Dear colleague,

The heat capacity, expansion coefficient and compressibility that you measure on a sample determine how its entropy and volume fluctuate in equilibrium, and how strongly the two are correlated. I derive this here from the curvature of the entropy at its maximum. The same curvature gives the stability inequalities between the three coefficients, and I finish by evaluating them for a model of copper at 300 K and 1200 K.

## 1. Conventions and premises

I write $k$ for Boltzmann's constant, $T$ for absolute temperature, $P$ for pressure, and angle brackets for equilibrium averages. The sample has a fixed number $N$ of atoms, energy $U$, entropy $S$ and volume $V$. Heat capacities refer to the whole sample, and $\alpha$ is the volume expansion coefficient:

$$C_{V}=T\left(\frac{\partial S}{\partial T}\right)_{V},\qquad C_{P}=T\left(\frac{\partial S}{\partial T}\right)_{P},\qquad \alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,$$

$$\kappa_{T}=-\frac1V\left(\frac{\partial V}{\partial P}\right)_{T},\qquad \kappa_{S}=-\frac1V\left(\frac{\partial V}{\partial P}\right)_{S}. \tag{1}$$

The results hold under four premises.

1. **Equal probabilities.** The sample and its surroundings form an isolated system whose accessible microstates are equally probable. A macrostate is specified by $n$ independent real variables $x_1,\dots,x_n$, treated as classical quantities with simultaneous values. The total entropy $S_{\rm tot}(x)$ is $k$ times the logarithm of the number of microstates per unit volume of $x$ space.

2. **A large sample.** The $x_i$ are extensive, and up to an additive constant $S_{\rm tot}=N\,s(x/N)$, with a smooth function $s$ that does not depend on $N$. Surface terms are omitted, and each result is the leading term for large $N$.

3. **One nondegenerate maximum.** The function $s$ takes its greatest value at a single interior point, where its matrix of second derivatives is nonsingular. Away from that point it stays below the peak by a finite margin and falls off fast enough for the second moments to exist.

4. **A reservoir.** From section 3 on, the sample has a fundamental relation $U(S,V)$, with $T=(\partial U/\partial S)_V>0$ and $P=-(\partial U/\partial V)_S$. It exchanges energy and volume with a reservoir whose temperature $T_0$ and pressure $P_0$ stay constant. The energies, volumes and entropies of sample and reservoir add.

## 2. The covariance matrix

By premise 1, the probability density of a macrostate is proportional to its number of microstates. This is Einstein's formula,

$$p(x)\propto \exp\left[S_{\rm tot}(x)/k\right]. \tag{2}$$

Let $x^*$ be the position of the maximum, and write $\delta x=x-x^*$ as a column vector. The first derivatives vanish at $x^*$, so the Taylor expansion is

$$S_{\rm tot}(x)=S_{\rm tot}(x^*)-\tfrac12\,\delta x^{\mathsf T}g\,\delta x+\dots,\qquad g_{ij}=-\left.\frac{\partial^2S_{\rm tot}}{\partial x_i\,\partial x_j}\right|_{x^*}. \tag{3}$$

The matrix $g$, the negative of the entropy Hessian, is symmetric because mixed derivatives commute. It has no negative eigenvalue, since the entropy would rise along the corresponding eigenvector. By premise 3 it has no zero eigenvalue either. Hence $g$ is positive definite.

Premise 2 fixes the size of the omitted terms. An $m$th derivative of $S_{\rm tot}$ scales as $N^{1-m}$. In particular $g$ scales as $1/N$, so the quadratic term confines $\delta x$ to values of order $\sqrt N$. In that region the term of order $m$ scales as $N^{1-m}N^{m/2}=N^{1-m/2}$, which tends to zero for $m\ge3$. With premise 3, Laplace's method then allows us to keep the quadratic term and to integrate over all real $\delta x$:

$$p(\delta x)=\sqrt{\frac{\det g}{(2\pi k)^n}}\;\exp\left(-\frac{\delta x^{\mathsf T}g\,\delta x}{2k}\right). \tag{4}$$

To verify the prefactor, rotate to the eigenvectors of $g$. The rotation has unit Jacobian, and the integral of the exponential becomes a product of $n$ Gaussian integrals, each equal to $\sqrt{2\pi k/g_a}$ for an eigenvalue $g_a$. The product of the eigenvalues is $\det g$.

The moments follow from the average of $\exp(\lambda^{\mathsf T}\delta x)$, where $\lambda$ is an auxiliary vector. With $z=\delta x-k\,g^{-1}\lambda$, completing the square gives

$$-\frac{\delta x^{\mathsf T}g\,\delta x}{2k}+\lambda^{\mathsf T}\delta x=-\frac{z^{\mathsf T}g\,z}{2k}+\frac k2\,\lambda^{\mathsf T}g^{-1}\lambda .$$

The integral over $z$ is the normalisation integral again, so

$$\left\langle e^{\lambda^{\mathsf T}\delta x}\right\rangle=\exp\left(\frac k2\,\lambda^{\mathsf T}g^{-1}\lambda\right). \tag{5}$$

One derivative at $\lambda=0$ gives $\langle\delta x_i\rangle=0$. Two derivatives, with respect to $\lambda_i$ and $\lambda_j$, give the covariance matrix:

$$\boxed{\;\langle\delta x_i\,\delta x_j\rangle=k\,(g^{-1})_{ij}\;} \tag{6}$$

The same completed square gives the static response. Adding a term $f^{\mathsf T}\delta x$ to $S_{\rm tot}$ amounts to setting $\lambda=f/k$, which moves the centre of the Gaussian to $g^{-1}f$. The response matrix $\partial\langle x_i\rangle/\partial f_j$ is therefore the covariance matrix divided by $k$.

I define the conjugate variables by $X_i=-\partial S_{\rm tot}/\partial x_i$. They vanish at the maximum, and by (3) their fluctuations are, to linear order,

$$\delta X_i=\sum_j g_{ij}\,\delta x_j . \tag{7}$$

Inserting (7) and using (6), we find $\langle\delta x_i\,\delta X_j\rangle=k\sum_l (g^{-1})_{il}\,g_{lj}$. The sum is an element of the unit matrix, and one more multiplication by $g$ gives the covariances of the conjugates:

$$\langle\delta x_i\,\delta X_j\rangle=k\,\delta_{ij},\qquad \langle\delta X_i\,\delta X_j\rangle=k\,g_{ij}. \tag{8}$$

Here $\delta_{ij}$ is the Kronecker symbol. Each variable is thus correlated with its own conjugate and uncorrelated with the conjugates of the others.

These formulas keep their form under a smooth, invertible change to other extensive variables $y$. Put $J_{ia}=\partial x_i/\partial y_a$. In the chain rule for the Hessian, the term containing second derivatives of $x(y)$ is multiplied by first derivatives of $S_{\rm tot}$, which vanish at the maximum. The new matrix is therefore $J^{\mathsf T}gJ$. The Jacobian that multiplies the density depends on $y/N$, so its relative variation across the peak is of order $N^{-1/2}$ and drops out at leading order.

## 3. Entropy and volume of a sample in a reservoir

When the sample gains energy $\Delta U$ and volume $\Delta V$, the reservoir loses the same amounts. By premise 4 its entropy changes by $-(\Delta U+P_0\Delta V)/T_0$. The total entropy is then, up to a constant, $S(U,V)-(U+P_0V)/T_0$.

Since $T>0$, the relation between $U$ and $S$ at fixed $V$ is invertible, and I may take $x=(S,V)$ as the variables:

$$S_{\rm tot}(S,V)=\text{const}-\frac{U(S,V)-T_0S+P_0V}{T_0}. \tag{9}$$

Please keep the two entropies apart. The matrix $g$ is built from $S_{\rm tot}$, whereas $S$ is now one of the fluctuating coordinates. The instantaneous $S$, $T$ and $P$ are defined as the values that the fundamental relation assigns to the instantaneous energy and volume of the sample.

Differentiating (9) gives $X_S=(T-T_0)/T_0$ and $X_V=-(P-P_0)/T_0$. The maximum thus lies at $T=T_0$ and $P=P_0$. From here on, $T$, $P$ and $V$ in coefficients denote equilibrium values, so that

$$\delta X_S=\frac{\delta T}{T},\qquad \delta X_V=-\frac{\delta P}{T}. \tag{10}$$

A second differentiation gives

$$g=\frac1T\begin{pmatrix}(\partial T/\partial S)_V&(\partial T/\partial V)_S\\ -(\partial P/\partial S)_V&-(\partial P/\partial V)_S\end{pmatrix},\qquad g_{SS}=\frac1{C_V},\quad g_{VV}=\frac1{TV\kappa_S}, \tag{11}$$

where the diagonal elements are identified by (1).

The matrix $Tg$ is the Jacobian matrix of the map from $(S,V)$ to $(T,-P)$. It is nonsingular, so by the inverse function theorem its inverse is the Jacobian matrix of the reverse map:

$$g^{-1}=T\begin{pmatrix}(\partial S/\partial T)_P&-(\partial S/\partial P)_T\\ (\partial V/\partial T)_P&-(\partial V/\partial P)_T\end{pmatrix}=\begin{pmatrix}C_P&TV\alpha\\ TV\alpha&TV\kappa_T\end{pmatrix}. \tag{12}$$

Three of the four entries come directly from (1). The upper right entry follows because the inverse of a symmetric matrix is symmetric, which here is the Maxwell relation $-(\partial S/\partial P)_T=(\partial V/\partial T)_P$.

Equation (6) now expresses the fluctuations through your three measured coefficients:

$$\langle\delta S^2\rangle=kC_P,\qquad \langle\delta V^2\rangle=kTV\kappa_T,\qquad \langle\delta S\,\delta V\rangle=kTV\alpha . \tag{13}$$

To linear order $T\,\delta S=\delta U+P\,\delta V$, which is the fluctuation of the enthalpy $H=U+P_0V$. You can therefore read the first and third of these results as $\langle\delta H^2\rangle=kT^2C_P$ and $\langle\delta H\,\delta V\rangle=kT^2V\alpha$.

The first relation in (8), combined with (10), gives the mixed averages:

$$\langle\delta S\,\delta T\rangle=kT,\qquad \langle\delta V\,\delta P\rangle=-kT,\qquad \langle\delta V\,\delta T\rangle=\langle\delta S\,\delta P\rangle=0 . \tag{14}$$

## 4. The stability inequalities

The eigenvalues of $g^{-1}$ are the reciprocals of those of $g$, so $g^{-1}$ is positive definite too. Its diagonal elements and its determinant are therefore positive. From (12) the determinant is

$$D=TV\left(C_P\kappa_T-TV\alpha^2\right),$$

and since $T$ and $V$ are positive,

$$\boxed{\;C_P>0,\qquad \kappa_T>0,\qquad C_P\,\kappa_T>TV\alpha^2\;} \tag{15}$$

By Sylvester's criterion these conditions are also sufficient for the matrix to be positive definite. The last one is the Cauchy–Schwarz inequality $\langle\delta S\,\delta V\rangle^2\le\langle\delta S^2\rangle\langle\delta V^2\rangle$, made strict by premise 3. It permits either sign of $\alpha$ and bounds the magnitude: $|\alpha|<\alpha_{\max}$, with $\alpha_{\max}=\sqrt{C_P\kappa_T/(TV)}$.

To bring in $C_V$ and $\kappa_S$, I invert (12) by the rule for a two-by-two matrix:

$$g=\frac1D\begin{pmatrix}TV\kappa_T&-TV\alpha\\ -TV\alpha&C_P\end{pmatrix}. \tag{16}$$

Comparing the diagonal elements with (11) gives $D=TVC_V\kappa_T$ and $D=TVC_P\kappa_S$. Equating each of these to the expression for $D$ above, and then to each other, yields

$$C_P-C_V=\frac{TV\alpha^2}{\kappa_T},\qquad \kappa_T-\kappa_S=\frac{TV\alpha^2}{C_P},\qquad \frac{\kappa_S}{\kappa_T}=\frac{C_V}{C_P}. \tag{17}$$

The off-diagonal element of (16) becomes $g_{SV}=-\alpha/(C_V\kappa_T)$.

The two differences in (17) are nonnegative by (15). Moreover, $C_V$ and $\kappa_S$ are positive because the diagonal elements of $g$ are. Hence

$$C_P\ge C_V>0,\qquad \kappa_T\ge\kappa_S>0, \tag{18}$$

with equality for $\alpha=0$ and strict inequality otherwise. Since $C_P\kappa_T-TV\alpha^2=C_V\kappa_T$, the last condition in (15) is equivalent, for positive $\kappa_T$, to $C_V>0$.

## 5. The correlation coefficient

The correlation coefficient of entropy and volume is defined by

$$r=\frac{\langle\delta S\,\delta V\rangle}{\sqrt{\langle\delta S^2\rangle\langle\delta V^2\rangle}}.$$

Inserting (13) gives $r=\alpha\sqrt{TV/(C_P\kappa_T)}=\alpha/\alpha_{\max}$, so $r$ has the sign of the expansion coefficient. Squaring and using (17), we obtain

$$\boxed{\;r^2=\frac{TV\alpha^2}{C_P\kappa_T}=1-\frac{C_V}{C_P}=1-\frac{\kappa_S}{\kappa_T}\;} \tag{19}$$

The last inequality in (15) is thus the statement $r^2<1$. Both $V$ and $C_P$ are proportional to $N$, so $r$ is independent of the size of the sample, whereas the relative volume fluctuation falls as $N^{-1/2}$.

You can see what $r^2$ measures by solving the first row of (7) for $\delta S$. With (10) and the elements of $g$ found above,

$$\delta S=\frac{C_V}{T}\,\delta T+\frac{\alpha}{\kappa_T}\,\delta V . \tag{20}$$

The two terms are uncorrelated by (14), and since they are jointly Gaussian they are independent. Their variances therefore add. The second term has variance $kTV\alpha^2/\kappa_T=r^2kC_P$, which leaves $(1-r^2)\,kC_P=kC_V$ for the first. So $r^2$ is the fraction of the entropy variance that is carried by the volume fluctuation. If you select the instants at which the volume has a prescribed value, the remaining entropy variance is $kC_V$.

The second row of (7) gives in the same way $\delta V=(TV\alpha/C_P)\,\delta S-V\kappa_S\,\delta P$, again a sum of independent terms. At prescribed entropy the remaining volume variance is $(1-r^2)\,kTV\kappa_T=kTV\kappa_S$.

For the conjugate variables, the second relation in (8) and the definitions (10) give

$$\langle\delta T^2\rangle=\frac{kT^2}{C_V},\qquad \langle\delta P^2\rangle=\frac{kT}{V\kappa_S},\qquad \langle\delta T\,\delta P\rangle=\frac{kT^2\alpha}{C_V\kappa_T}. \tag{21}$$

Their squared correlation coefficient is $TV\alpha^2\kappa_S/(C_V\kappa_T^2)$, which reduces to (19) because $\kappa_S/C_V=\kappa_T/C_P$. Their covariance has the sign of $\alpha$, so temperature and pressure have the same correlation coefficient $r$ as entropy and volume.

## 6. Application to a cubic crystal

A crystal can change its shape as well as its volume, so I must show that the extra variables leave (13) unchanged. I take a cubic crystal at zero pressure and a small homogeneous strain $\varepsilon_{ij}$, referred to the cube axes. I split the strain as $\varepsilon_{ij}=\eta\,\delta_{ij}/3+e_{ij}$, where $\eta=\delta V/V$ and $e_{ij}$ is traceless. The five independent components of $Ve_{ij}$ join $S$ and $V$ as extensive variables.

A term in the energy that couples $\delta S$ or $\delta V$ linearly to $e_{ij}$ needs a symmetric second-rank tensor as its coefficient. Cubic symmetry makes such a tensor a multiple of $\delta_{ij}$, whose contraction with a traceless tensor is zero. The matrix $g$ therefore splits into an entropy–volume block and a shape block. Its inverse splits in the same way, and the results of sections 3 to 5 hold unchanged.

With isothermal elastic constants in Voigt notation, the elastic free energy per unit volume is

$$w=\tfrac12C_{11}\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+2C_{44}\sum_{i<j}\varepsilon_{ij}^2 .$$

Substituting the split strain and using $\sum_i e_{ii}=0$ gives

$$w=\tfrac12B\eta^2+\tfrac12(C_{11}-C_{12})\sum_ie_{ii}^2+2C_{44}\sum_{i<j}e_{ij}^2,\qquad B=\frac{C_{11}+2C_{12}}{3}. \tag{22}$$

The first term identifies $\kappa_T=1/B$. Shape does not couple to entropy at this order, so the shape terms are the same at fixed entropy as at fixed temperature. Positivity of the shape block then adds the conditions $C_{11}>C_{12}$ and $C_{44}>0$ to (15).

## 7. A model of copper at 300 K and 1200 K

I use the following compiled values for fcc copper:

- The room-temperature elastic constants are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa (Blaschke). They satisfy both shape conditions.
- The linear expansion coefficient is 16.5 ppm/K at $T_r$ = 293 K (Kaye and Laby Online). For a cubic crystal $\alpha$ is three times the linear coefficient.
- The Debye temperature is $\Theta$ = 343 K (Wikipedia, temperature not stated).

The remaining ingredients are assumptions, so the results below belong to the model and are not measured properties of copper. The model is a homogeneous cubic solid at zero pressure, with an assumed volume per atom $v_r$ = 12 Å³ at $T_r$. I assume that the compiled elastic constants are isothermal and independent of temperature, which gives $B$ = 136.9 GPa. I also assume that the heat capacity per atom, $c_V=C_V/N$, has the Debye form with fixed $\Theta$:

$$c_V=\frac{du}{dT}=9k\left(\frac T\Theta\right)^3\int_0^{\Theta/T}\frac{y^4e^y\,dy}{(e^y-1)^2},\qquad u(T)=9kT\left(\frac T\Theta\right)^3\int_0^{\Theta/T}\frac{y^3\,dy}{e^y-1}. \tag{23}$$

Finally, I assume that the Grüneisen parameter $\gamma=\alpha vB/c_V$, with $v=V/N$, is constant along the isobar. Evaluating it at $T_r$ gives $\gamma$ = 2.10.

These assumptions are thermodynamically compatible. To second order in pressure the Gibbs energy is $G_0(T)+V(T)P-\tfrac12V(T)\kappa_T(T)P^2$. It contains three free functions of temperature, so the heat capacity, expansion and compressibility can be prescribed independently at $P=0$.

Along the isobar $dv/dT=v\alpha=\gamma c_V/B$. Integrating with (23) gives

$$v(T)=v_r+\frac{\gamma}{B}\left[u(T)-u(T_r)\right],\qquad \alpha(T)=\frac{\gamma\,c_V(T)}{B\,v(T)}. \tag{24}$$

In terms of $\gamma$, equations (17) and (19) read

$$\frac{C_P}{C_V}=1+\gamma\alpha T,\qquad r^2=\frac{\gamma\alpha T}{1+\gamma\alpha T}. \tag{25}$$

The table follows from (13), (17), (21) and (23) to (25). Its last four rows give root-mean-square fluctuations for a sample of $N$ = 1000000 atoms, and the other rows are independent of $N$.

| Quantity | 300 K | 1200 K |
|---|---|---|
| $v$ (Å³) | 12.00 | 12.57 |
| $C_V/(Nk)$ | 2.813 | 2.988 |
| $C_P/(Nk)$ | 2.901 | 3.367 |
| $\alpha$ (1/K) | 4.96 × 10⁻⁵ | 5.04 × 10⁻⁵ |
| $\alpha_{\max}$ (1/K) | 2.85 × 10⁻⁴ | 1.50 × 10⁻⁴ |
| $r^2=1-C_V/C_P$ | 0.0303 | 0.113 |
| $r$ | 0.174 | 0.336 |
| $\sqrt{\langle\delta S^2\rangle}/k$ | 1700 | 1830 |
| $\sqrt{\langle\delta V^2\rangle}/V$ | 5.02 × 10⁻⁵ | 9.81 × 10⁻⁵ |
| $\sqrt{\langle\delta T^2\rangle}$ (K) | 0.179 | 0.694 |
| $\sqrt{\langle\delta P^2\rangle}$ (MPa) | 6.98 | 14.3 |

At both temperatures $\alpha$ lies below $\alpha_{\max}$, so the model satisfies (15). The correlation is positive and is stronger at the higher temperature, because $\gamma\alpha T=\gamma^2c_VT/(Bv)$ rises from 0.0313 to 0.127. In this model of copper, the volume fluctuation carries 3.03% of the entropy variance at 300 K and 11.3% at 1200 K, and these are the same percentages by which $C_V$ falls short of $C_P$.

The plot below follows the entropy variance $kC_P$ of the model and its two independent parts from (20) along the zero-pressure isobar, with $\Theta$ = 343 K, $B$ = 136.9 GPa and $\gamma$ = 2.10 held fixed. Well below $\Theta$ the volume carries almost none of the variance. Above $\Theta$ the part $kC_V$ that remains at prescribed volume levels off towards $3Nk^2$, while the part $r^2kC_P$ carried by the volume grows almost linearly with $T$ and keeps the total rising.

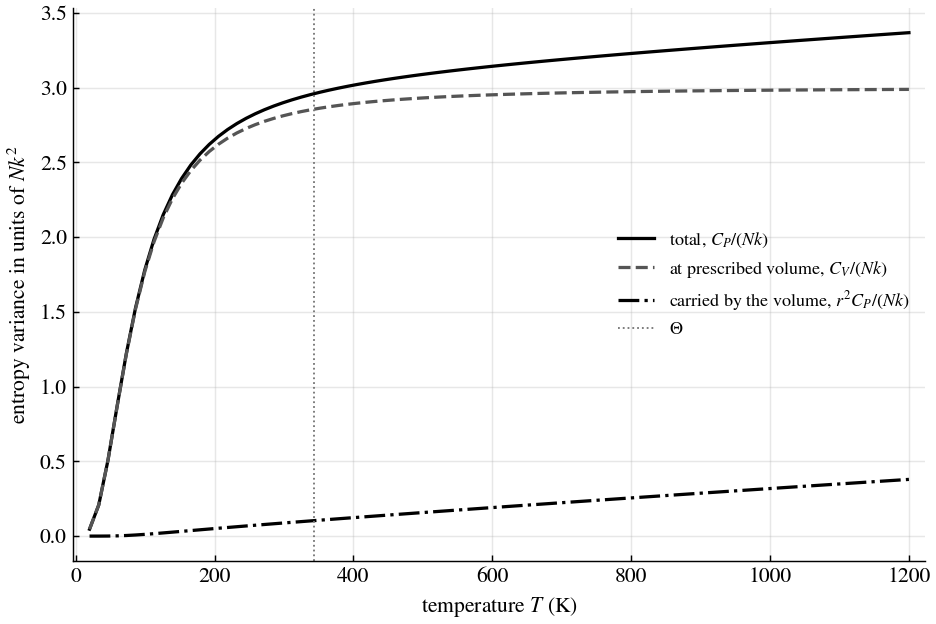

